Helicon dispersion and the Doppler-shifted cyclotron edge: a two-orbit model

Statement

Take an isotropic Fermi liquid of holes with charge +e, density n, Fermi momentum p_F = m*v_F and relaxation time τ. Its spin-symmetric Landau parameters F_l satisfy A_l = 1 + F_l/(2l + 1) > 0. A static field B points along z. Units are SI, the response is linear, waves vary as exp(iq·r − iωt), and the displacement current is omitted. Define

ω_c = eB/m*, γ = 1/(ω_cτ), Q = qp_F/(eB),
ω_H = Bq²/(μ₀ne), K = ω_H/ω_c, Ω = ω/ω_c.

In the limit K → 0, γ → 0 at fixed A_l, two results hold.

With local response, meaning the conductivity taken at q = 0, σ_xy = ne/B and a helicon at angle θ to B has

ω = ω_H|cos θ|. (1)

Along B, collisionless damping sets in at

q_c = eB/p_F. (2)

Neither result contains m* or F_l. A model of two cyclotron orbits gives (1) along B at long wavelength, and gives (2) as a resonance.

Kinetic equation along B

Write the change of the distribution as −ν ∂f₀/∂ε, with f₀(ε) the Fermi function at zero temperature. Adding the interaction energy to ν gives ν̄, whose spherical harmonic of order l is A_l times that of ν. With u = p_z/p_F and φ the azimuth of the momentum, the Landau–Silin equation in the relaxation-time form is

∂ν/∂t + (v_F u ∂/∂z − ω_c ∂/∂φ + 1/τ)ν̄ = ev·E.

Take the electric field E(1, −i, 0), which rotates with the holes. Put ν = v_F√(1 − u²) exp(−iφ) a(u), and define ā from ν̄ likewise. Then

(1 + Qu − iγ)ā − Ωa = −ieE/ω_c. (3)

The current is e times the density of states 3n/(p_F v_F) times the Fermi-surface average of vν̄:

j = (ne/m*)⟨ā⟩, ⟨ā⟩ = (3/4)∫(1 − u²)ā du,

with u from −1 to 1. Maxwell's equations give q²E = iωμ₀j, which turns the right side of (3) into Ω⟨ā⟩/K.

The two-orbit model

Replace the average by two orbits, u = ±u₀, each of weight 1/2. This is the smallest set that is symmetric under u → −u and has a Doppler shift, since a single symmetric orbit has u = 0.

Write ā = S ± D. A constant amplitude is an l = 1 harmonic and one proportional to u is an l = 2 harmonic, so the model takes a = S/A₁ ± D/A₂. Set γ = 0, y = Qu₀, g₁ = 1/K + 1/A₁ and g₂ = 1/A₂. The sum and difference of the two equations (3) are

(1 − g₁Ω)S + yD = 0,
yS + (1 − g₂Ω)D = 0.

Hence (1 − g₁Ω)(1 − g₂Ω) = y². The lower root is the helicon:

Ω = 2(1 − y²)/[g₁ + g₂ + √((g₁ − g₂)² + 4g₁g₂y²)]. (4)

As K → 0, K times the denominator tends to 2, so

ω = ω_H(1 − y²). (5)

The mass and both Landau parameters have dropped out, and Q → 0 gives (1) at θ = 0.

At Ω = 0 the coefficient of ā in (3) vanishes on the orbit −u₀ when y = 1. A hole on that orbit travels one wavelength per cyclotron turn. The resonance lies at q = eB/(p_F u₀), which is (2) for u₀ = 1.

Comparison with the full Fermi sphere

On the helicon branch Ω is of order K, so the term Ωa leaves (3) as K → 0. The remaining equation for ā contains no F_l and gives

j/E = −i(ne/B)G, ω = ω_H/G, G = ⟨1/(1 + Qu − iγ)⟩.

For two orbits and γ → 0, G = 1/(1 − y²), in agreement with (5). For the sphere with Q < 1 the denominator has no zero, and G is real:

G = 3/(2Q²) − [3(1 − Q²)/(4Q³)] ln[(1 + Q)/(1 − Q)] = 1 + Q²/5 + … (6)

For Q > 1 the resonant orbit u = −1/Q lies on the sphere, and its pole contributes

Im G = (3π/(4Q))(1 − 1/Q²).

Then Re(j/E) > 0 and Im ω < 0. Damping therefore starts at Q = 1, which proves (2).

The choice u₀ = 1 reproduces this threshold, but its frequency falls to zero there, whereas (6) gives 2ω_H/3. The choice u₀ = 1/√5 reproduces the Q² term of (6), but moves the resonance to √5 q_c. The continuum of orbits spreads the model's single resonance into damping at all q > q_c.

Oblique propagation

At q = 0 the l = 1 harmonic of the kinetic equation governs the drift velocity V = j/(ne):

(m*/A₁)∂V/∂t + m*V/τ = e(E + V × B).

For ω → 0 and γ → 0 this gives σ_xy = ne/B. The wave's magnetic field b obeys ωb = q × E and V = iq × b/(μ₀ne). Eliminating E and V gives

ω(1 + K/A₁)b = −ω_H[iγb + i cos θ (q × b)/q].

The map b → i(q × b)/q has eigenvalues ±1 on transverse vectors. The root of positive frequency is thus

ω = ω_H(|cos θ| − iγ)/(1 + K/A₁),

whose limit is (1).

Numbers

Take a collisionless model metal with assumed parameters n = 6 × 10²⁸ m⁻³, m* = 1.5 electron masses, F₁ = 0.6 and F₂ = 0.25, in a field B = 10 T. With p_F = ħ(3π²n)^(1/3), the edge is at q_c = 1.25 × 10⁶ m⁻¹. There ω_H/2π = 207 MHz and K = 0.00111, with ω_c = 1.17 × 10¹² s⁻¹.

The table lists ω/ω_H from (4) for two orbits and from 1/G for the sphere.

Q | u₀ = 1 | u₀ = 1/√5 | sphere, K → 0
0.2 | 0.9600 | 0.9920 | 0.9919
0.5 | 0.7498 | 0.9498 | 0.9468
0.9 | 0.1897 | 0.8373 | 0.7835

At Q = 0.5 and u₀ = 1, doubling m* and setting F₁ = F₂ = 0 lowers the frequency (4) by 0.040 percent and leaves q_c unchanged.

The two-orbit frequency with u₀ = 1/√5 follows that of the sphere at small Q but stays too high near the edge, while the one with u₀ = 1 falls to zero at Q = 1, where the sphere gives 2ω_H/3. The curves show ω/ω_H below the edge, from (4) for the model metal at B = 10 T and from (6) for the sphere in the limit K → 0. Both ω_H and K grow as Q² along the axis.

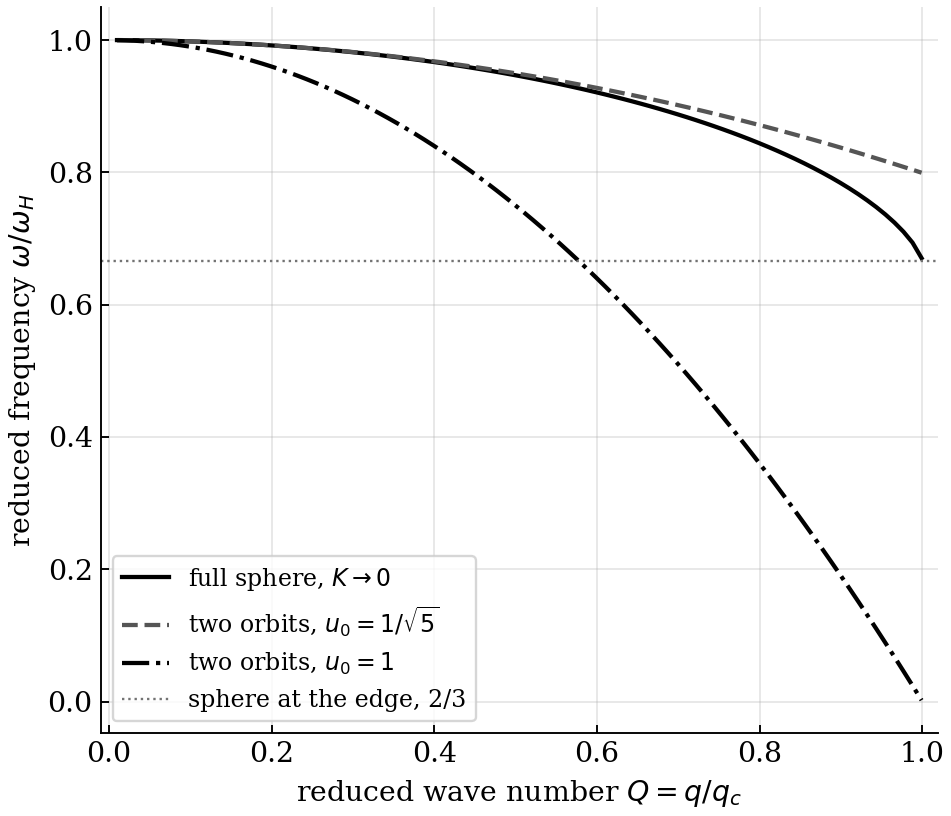

